## Logarithmic-rate-slope test of thin-oxide growth laws

### 1. Quantities and statement

Let $x>0$ be the thickness of a planar oxide film, $t$ the time and $v=dx/dt>0$ the growth rate. The logarithmic rate slope is

$$S(x)=-\frac{d\ln v}{dx}.$$

Logarithms are natural, and $\ln v$ stands for $\ln(v/v_{\rm ref})$ with a constant $v_{\rm ref}$, which drops out on differentiation. $S$ is an inverse length: the fraction of the rate lost per unit of added thickness.

Three growth laws are compared, each with constant parameters.

| Law | Rate | Slope $S$ |
|---|---|---|
| Deal–Grove | $v=B/(2x+A)$ | $2/(2x+A)$ |
| direct logarithmic | $v=v_0e^{-x/L}$ | $1/L$ |
| Cabrera–Mott, forward jumps | $v=u\,e^{x_1/x}$ | $x_1/x^2$ |

Here $A$, $L$ and $x_1$ are positive lengths, $B>0$ is the parabolic rate constant, and $v_0$ and $u$ are positive speeds.

**Exclusion rule.** A value $S>2/A$ at any thickness $x>0$ excludes the Deal–Grove law with that $A$, for every $B$ and every time offset.

The first derivation starts from transport and reaction and differentiates the rates. The second starts from the integrated growth curves and compares the times taken by two equal thickness steps.

### 2. First derivation: rates from fluxes

**Deal–Grove law.** Let $C^*$ be the oxidant concentration in the oxide in equilibrium with the gas, $C_0$ the concentration at the outer oxide surface and $C_i$ that at the silicon interface. The gas-side transfer coefficient is $\kappa$, the diffusivity in the oxide is $D$, and the first-order reaction coefficient is $k$. In the steady state one flux $F$ passes through all three stages:

$$F=\kappa(C^*-C_0)=\frac{D(C_0-C_i)}{x}=kC_i .$$

The three concentration differences are $C^*-C_0=F/\kappa$, $C_0-C_i=Fx/D$ and $C_i=F/k$. Their sum is

$$C^*=F\left(\frac1\kappa+\frac xD+\frac1k\right).$$

If unit volume of oxide takes up $N_1$ oxidant molecules, then $v=F/N_1$. Multiplying numerator and denominator by $2D$ gives

$$v=\frac{B}{2x+A},\qquad A=2D\left(\frac1k+\frac1\kappa\right),\qquad B=\frac{2DC^*}{N_1}.$$

The logarithm is $\ln v=\ln B-\ln(2x+A)$, so that

$$S_{\rm DG}=\frac{2}{2x+A}.$$

The constant $B$ has dropped out.

**Direct logarithmic law.** Let the rate be proportional to the probability $P(x)$ that a rate-limiting particle crosses the film. Let each added layer $dx$ remove the fraction $dx/L$ of the particles that reach it. Then $dP=-P\,dx/L$ with $P(0)=1$, hence $P=e^{-x/L}$ and $v=v_0e^{-x/L}$. The logarithm is linear in $x$, and

$$S_{\log}=\frac1L .$$

**Cabrera–Mott law.** Let growth be limited by the jump of an ion of charge number $z$ over a barrier $W$. A constant potential drop of magnitude $V$ across the film produces the field $V/x$, directed so that it assists the jump. With $a$ the distance from the starting site to the barrier top, the barrier falls by $zqaV/x$, where $q$ is the elementary charge. Let $n$ be the number of jumping ions per area, $\Omega$ the oxide volume formed per ion and $\nu$ the attempt frequency. With reverse jumps left out,

$$v=n\Omega\nu\exp\left[-\frac{W-zqaV/x}{k_BT}\right]=u\,e^{x_1/x},$$

$$u=n\Omega\nu\,e^{-W/k_BT},\qquad x_1=\frac{zqaV}{k_BT}.$$

From $\ln v=\ln u+x_1/x$ it follows that

$$S_{\rm CM}=\frac{x_1}{x^2}.$$

**Exclusion.** For $x>0$ the denominator $2x+A$ exceeds $A$, so $S_{\rm DG}<2/A$. A measured $S>2/A$ therefore contradicts the law.

The time offset $\tau$ enters when the rate equation is integrated:

$$x^2+Ax=B(t+\tau).$$

Differentiation with respect to time gives $(2x+A)v=B$ for every $\tau$. A change of $\tau$ shifts the curve $x(t)$ along the time axis and leaves the rate at a given thickness unchanged. The rule thus holds for every $\tau$, which completes the first derivation.

### 3. Second derivation: times of equal thickness steps

**Premises.** The three laws are now given as growth curves. With constants $\tau$, $t_0$ and $t_C$ that fix the time origin,

$$B(t+\tau)=x^2+Ax,$$

$$v_0(t+t_0)=L\,e^{x/L},$$

$$u(t+t_C)=\int_0^x e^{-x_1/y}\,dy .$$

Integration by parts followed by the substitution $s=x_1/y$ puts the third curve in closed form:

$$\int_0^x e^{-x_1/y}dy=x\,e^{-x_1/x}-x_1E_1\!\left(\frac{x_1}{x}\right),\qquad E_1(z)=\int_z^\infty\frac{e^{-s}}{s}\,ds .$$

**Step slope.** Choose a step $h$ with $0<h<x$. Let $\Delta_-$ be the time in which the film grows from $x-h$ to $x$, and $\Delta_+$ the time from $x$ to $x+h$. Define

$$S_h(x)=\frac1h\ln\frac{\Delta_+}{\Delta_-}.$$

Each duration is a difference of two times, so the time offset cancels before any law is inserted. The rate constants $B$, $v_0$ and $u$ cancel in the ratio.

**Link to $S$.** Let $w=dt/dx=1/v$. Then $d\ln w/dx=S$, and integration from $y$ to $y+h$ gives

$$w(y+h)=w(y)\exp\left[\int_y^{y+h}S(s)\,ds\right].$$

The two durations are

$$\Delta_-=\int_{x-h}^{x}w(y)\,dy,\qquad \Delta_+=\int_{x-h}^{x}w(y+h)\,dy .$$

Suppose that $m\le S\le M$ between $x-h$ and $x+h$. The exponential then lies between $e^{mh}$ and $e^{Mh}$, whence

$$e^{mh}\Delta_-\le\Delta_+\le e^{Mh}\Delta_-,\qquad m\le S_h\le M .$$

For continuous $S$ both bounds tend to $S(x)$ as $h\to0$, so $S_h(x)\to S(x)$. The slopes can now be found from durations.

**Deal–Grove law.** Write $p=2x+A$. Subtraction of the growth curve at the ends of each step gives

$$\Delta_+=\frac{h(p+h)}{B},\qquad \Delta_-=\frac{h(p-h)}{B},$$

$$S_h=\frac1h\ln\frac{p+h}{p-h}=\frac1h\ln\left(1+\frac{2h}{p-h}\right).$$

The inequality $\zeta/(1+\zeta)<\ln(1+\zeta)<\zeta$, valid for $\zeta>0$, is applied with $\zeta=2h/(p-h)$:

$$\frac{2}{p+h}<S_h<\frac{2}{p-h}.$$

Both sides tend to $2/p$ as $h\to0$. Hence $S_{\rm DG}=2/(2x+A)$.

**Direct logarithmic law.** The durations are

$$\Delta_+=\frac{L}{v_0}e^{x/L}\left(e^{h/L}-1\right),\qquad \Delta_-=\frac{L}{v_0}e^{x/L}\left(1-e^{-h/L}\right).$$

Their ratio is $e^{h/L}$, so $S_h=1/L$ for every permitted step. The limit is $S_{\log}=1/L$.

**Cabrera–Mott law.** Shifting the integration variable in the later step by $h$ gives

$$\frac{\Delta_+}{\Delta_-}=\frac{\displaystyle\int_{x-h}^{x}e^{-x_1/(y+h)}dy}{\displaystyle\int_{x-h}^{x}e^{-x_1/y}dy}.$$

The ratio of the two integrands at the same $y$ is

$$\exp\left(\frac{x_1}{y}-\frac{x_1}{y+h}\right)=\exp\left[\frac{x_1h}{y(y+h)}\right].$$

The exponent decreases with $y$. Its values at $y=x$ and $y=x-h$ therefore bound the ratio of durations, and

$$\frac{x_1}{x(x+h)}<S_h<\frac{x_1}{x(x-h)}.$$

Both sides tend to $x_1/x^2$, so $S_{\rm CM}=x_1/x^2$.

**Exclusion with a finite step.** In the Deal–Grove case $p-h=A+h+2(x-h)>A+h$, because $h<x$. The upper bound on $S_h$ gives

$$S_h<\frac{2}{A+h}<\frac2A .$$

A measured $S_h>2/A$ thus excludes the law without any passage to small steps. For the local slope, $S_{\rm DG}=2/(2x+A)<2/A$ gives the same rule. This completes the second derivation.

### 4. What each route assumes

**First route.** The rate must be a differentiable function of thickness. The physical premises are:

- for Deal–Grove, a steady flux, a first-order reaction and constant $C^*$, $D$, $k$, $\kappa$ and $N_1$;
- for direct logarithmic growth, a fixed fractional loss per added thickness;
- for Cabrera–Mott, a fixed potential drop, one limiting barrier and no reverse jumps.

**Second route.** The integrated curves are premises, and no transport mechanism is needed. The parameters must stay constant from $x-h$ to $x+h$. The link between $S_h$ and $S$ further uses a continuous $S$. The finite-step exclusion does without this link, since it compares measured durations with the durations of the growth curve itself.

**Common premises.** Both routes take a planar film of positive thickness and constant growth conditions. An exclusion says that the Deal–Grove form with the stated $A$ fails; it does not identify which premise of the flux model is at fault. A value $S\le2/A$ does not confirm the law, since at known $x$ the law demands the equality $S=2/(2x+A)$.

**Drift of the growth conditions.** Suppose that $B$ varies with time while $A$ stays constant. Integrating $(2x+A)\,dx=B\,dt$ over each step gives, for the time averages $\bar B_\pm$,

$$\bar B_\pm\Delta_\pm=h(p\pm h),\qquad \frac{\bar B_+}{\bar B_-}=\frac{p+h}{p-h}\,\frac{\Delta_-}{\Delta_+}.$$

A falling $B$ lengthens the later step and raises $S_h$. Constancy of $B$ is therefore part of the test.

**Thickness calibration.** Let the ellipsometer report $\xi=gx+c$ with constants $g>0$ and $c$. Then $d\xi/dt=gv$, and

$$-\frac{d\ln(d\xi/dt)}{d\xi}=\frac{S}{g}.$$

A constant thickness error $c$ leaves the slope unchanged. A scale error is removed by multiplying the reported slope by $g$ before comparison with $2/A$.

**Reverse jumps.** If reverse jumps have the same prefactor $u$ and their barrier rises by $zqaV/x$, the net rate is

$$v=u\left(e^{x_1/x}-e^{-x_1/x}\right)=2u\sinh\frac{x_1}{x},$$

$$S_{\rm two}=\frac{x_1}{x^2}\coth\frac{x_1}{x}.$$

The factor $\coth(x_1/x)$ exceeds 1, so these reverse jumps raise the slope above the forward-jump value.

### 5. Test between 2 and 20 nm

Consider a model of in-situ ellipsometry during oxidation of Si(100) in dry O$_2$ at 800 °C, with thickness from 2 to 20 nm. The model has an assumed Deal–Grove length $A=$ 400 nm and an assumed logarithmic length $L=$ 7 nm. For Cabrera–Mott growth it has an assumed charge number 2, an assumed distance $a=$ 0.2 nm and an assumed potential drop $V=$ 2 V. These give $x_1=$ 8.65 nm. The results below belong to this model.

The exclusion threshold is $2/A=$ 0.00500 nm$^{-1}$. The slopes, in nm$^{-1}$, are:

| $x$ (nm) | Deal–Grove | Logarithmic | Cabrera–Mott, forward | Cabrera–Mott, two-way |
|---|---|---|---|---|
| 2 | 0.00495 | 0.143 | 2.16 | 2.16 |
| 5 | 0.00488 | 0.143 | 0.346 | 0.368 |
| 10 | 0.00476 | 0.143 | 0.0865 | 0.124 |
| 20 | 0.00455 | 0.143 | 0.0216 | 0.0531 |

The forward Cabrera–Mott slope exceeds $2/A$ for $x<\sqrt{Ax_1/2}$, which is 41.6 nm here. The logarithmic slope exceeds it when $L<A/2$. Both conditions hold throughout the chosen range, so either law would trigger the exclusion there.

The forward Cabrera–Mott curve drops below the threshold $2/A$ only at 41.6 nm, well beyond the chosen range. The slopes $S$ are plotted against the thickness $x$ on logarithmic axes, with $A=$ 400 nm, $L=$ 7 nm and $x_1=$ 8.65 nm held fixed. The Deal–Grove curve stays below the threshold throughout, while the logarithmic and two-way Cabrera–Mott curves stay above it over the whole plotted range.

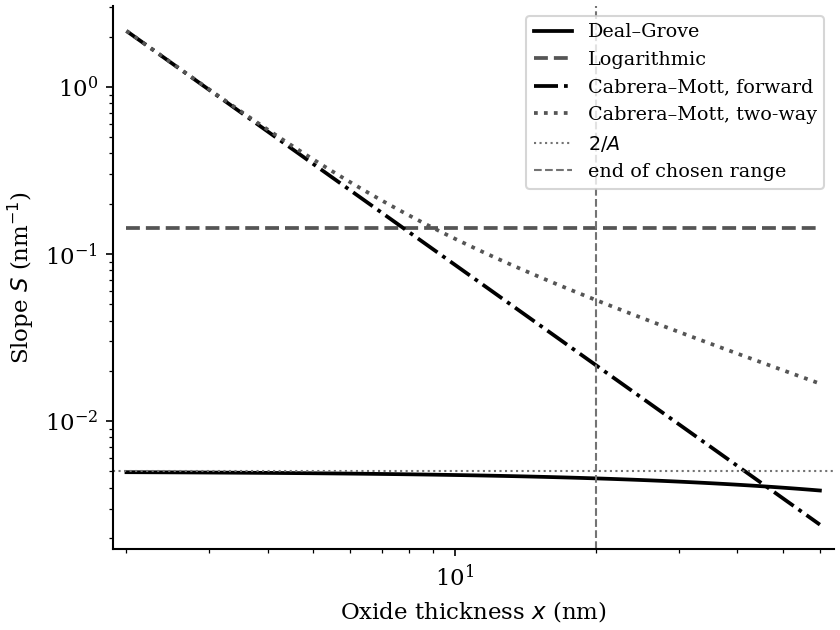

**A pair of durations.** Let made-up readings give $\Delta_-=$ 600 s and $\Delta_+=$ 690 s for two steps of $h=$ 1 nm on either side of $x=$ 5 nm. The step slope is

$$S_h=\frac1h\ln\frac{\Delta_+}{\Delta_-},$$

which equals 0.140 nm$^{-1}$ and exceeds $2/A$. With the assumed $A$ and the same first duration, the Deal–Grove law would give a second duration of 602.9 s.

Let each duration have an error of at most 2 %. The smallest slope compatible with the readings uses the longest $\Delta_-$ and the shortest $\Delta_+$. It is 0.0998 nm$^{-1}$, still above $2/A$. The Deal–Grove law with the assumed $A$ is excluded within these error bounds.

For drift in $B$ to reproduce the nominal readings at the assumed $A$, its time average would have to fall by 12.6 % from the first step to the second.

**Other values of $A$.** Put $r=\Delta_+/\Delta_-$. Solving $r=(p+h)/(p-h)$ for $A$ yields

$$A=h\,\frac{r+1}{r-1}-2x .$$

The nominal readings correspond to $A=$ 4.33 nm, and the error bounds allow values from 1.16 to 10.1 nm. The readings exclude the assumed $A$ but leave this interval of Deal–Grove laws open.

A bound that covers all $A\ge0$ follows from $2x+A\ge2x$:

$$xS_{\rm DG}\le1 .$$

A local slope with $xS>1$ therefore excludes the whole Deal–Grove family with nonnegative $A$. Forward Cabrera–Mott growth meets this condition for $x<x_1$, and logarithmic growth meets it for $x>L$. For two-way jumps, $xS_{\rm two}=(x_1/x)\coth(x_1/x)>1$ at every $x>0$, because $\tanh\zeta<\zeta$ for $\zeta>0$.

**A third duration.** Extend the growth by one more step, from $x+h$ to $x+2h$, with duration $\Delta_3$. Under Deal–Grove growth the three durations are proportional to $p-h$, $p+h$ and $p+3h$. They form an arithmetic progression:

$$\Delta_3=2\Delta_+-\Delta_- .$$

Under logarithmic growth each duration is $e^{h/L}$ times the preceding one. They form a geometric progression:

$$\Delta_3=\frac{\Delta_+^2}{\Delta_-}.$$

For forward Cabrera–Mott growth, $x_1$ is fitted to the ratio $\Delta_+/\Delta_-$, and the integrated curve then gives $\Delta_3$. With all parameters fitted to the nominal pair of durations, the predictions are:

| Law | Fitted length (nm) | $\Delta_3$ (s) |
|---|---|---|
| Deal–Grove | $A=$ 4.33 | 780.0 |
| direct logarithmic | $L=$ 7.16 | 793.5 |
| Cabrera–Mott, forward | $x_1=$ 3.44 | 760.0 |

The Deal–Grove and logarithmic predictions differ by 13.5 s. This is less than the error bound of 2 % on a third duration equal to the Deal–Grove prediction, which is 15.6 s.

**Parallel contributions.** If two processes add their rates, $v=v_a+v_b$, with slopes $S_a$ and $S_b$, differentiation gives

$$S=\frac{v_aS_a+v_bS_b}{v_a+v_b}.$$

The total slope is the rate-weighted mean of the separate slopes. When one process follows the Deal–Grove law, a total slope above $2/A$ requires the other process to have a slope above $2/A$. The test then detects a contribution that falls faster with thickness than the Deal–Grove law with that $A$ permits.